An electron wave in a narrow wire must fit between its walls, and each transverse pattern that can carry current at the Fermi energy is an open mode. For a model square wire with hard walls, a flat potential and a parabolic band, the modes can be counted geometrically. The drawing shows what happens to the count when the width $W$ doubles.

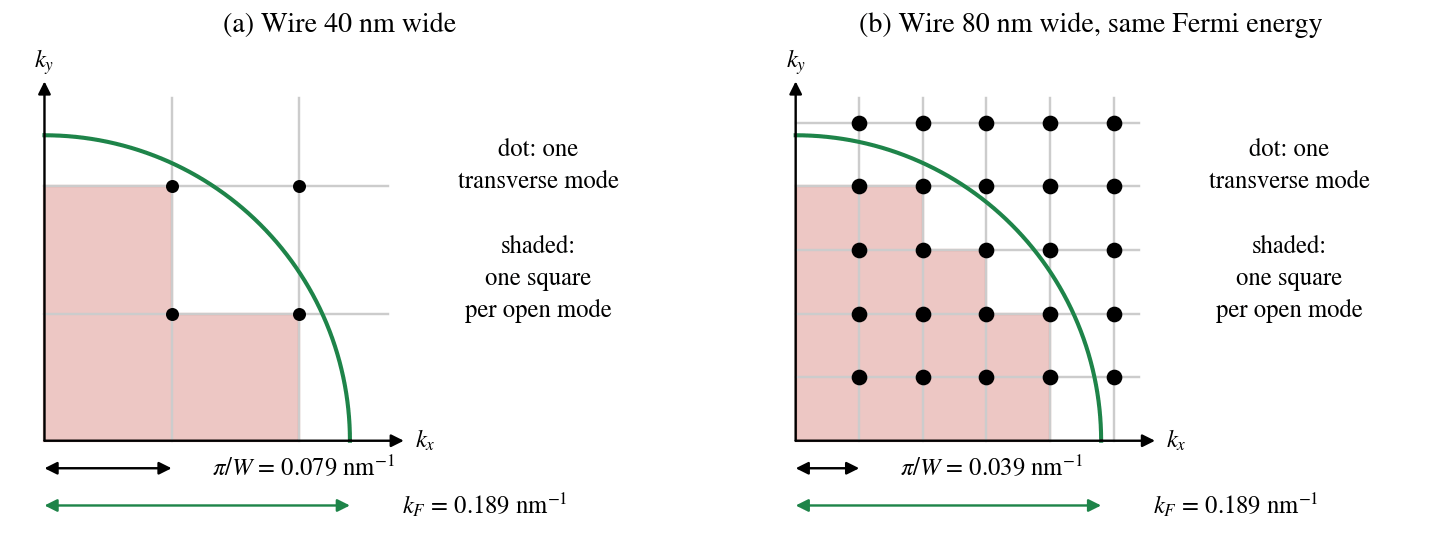

Two panels share the same axes, the transverse wavenumbers $k_x$ (rightward) and $k_y$ (upward). In each, a green quarter circle of radius $k_F=0.189\ \mathrm{nm^{-1}}$, the Fermi wavenumber, is centred on the origin. Black dots, one per transverse mode, sit on a grey square grid of spacing $\pi/W$. None lies on an axis, because a wave must vanish at the walls.

On the left, $W=40$ nm. Of four dots, only the upper-right one lies outside the arc. Each dot inside is the upper-right corner of a pink square; the squares form an L, two below and one above.

On the right, $W=80$ nm. The spacing is halved, and there are five rows of five dots. The pink squares now form a staircase: from the bottom, rows of four, four, three and two, all starting at the $k_y$ axis. White gaps remain between the steps and the arc.

Each pink square is one open mode per spin, so doubling the width raises the count from 3 to 13. The quarter disc's area, measured in grid squares, grows exactly fourfold, from about 4.5 to 18. The white gaps make up the difference, and they take a smaller share of the disc on the right.

For wide wires the gaps matter little, and the number of open modes follows the cross-sectional area $A$:

$$M\approx\frac{k_F^2A}{4\pi}.$$

Now take a rectangular wire, 40 nm along $x$ and 80 nm along $y$, at the same Fermi energy. Half the area should give roughly half of 13. The right panel supplies the exact count. Narrowing the wire along $x$ doubles the dots' horizontal spacing, so only the second and fourth columns survive. Inside the arc they hold four dots and two: six open modes.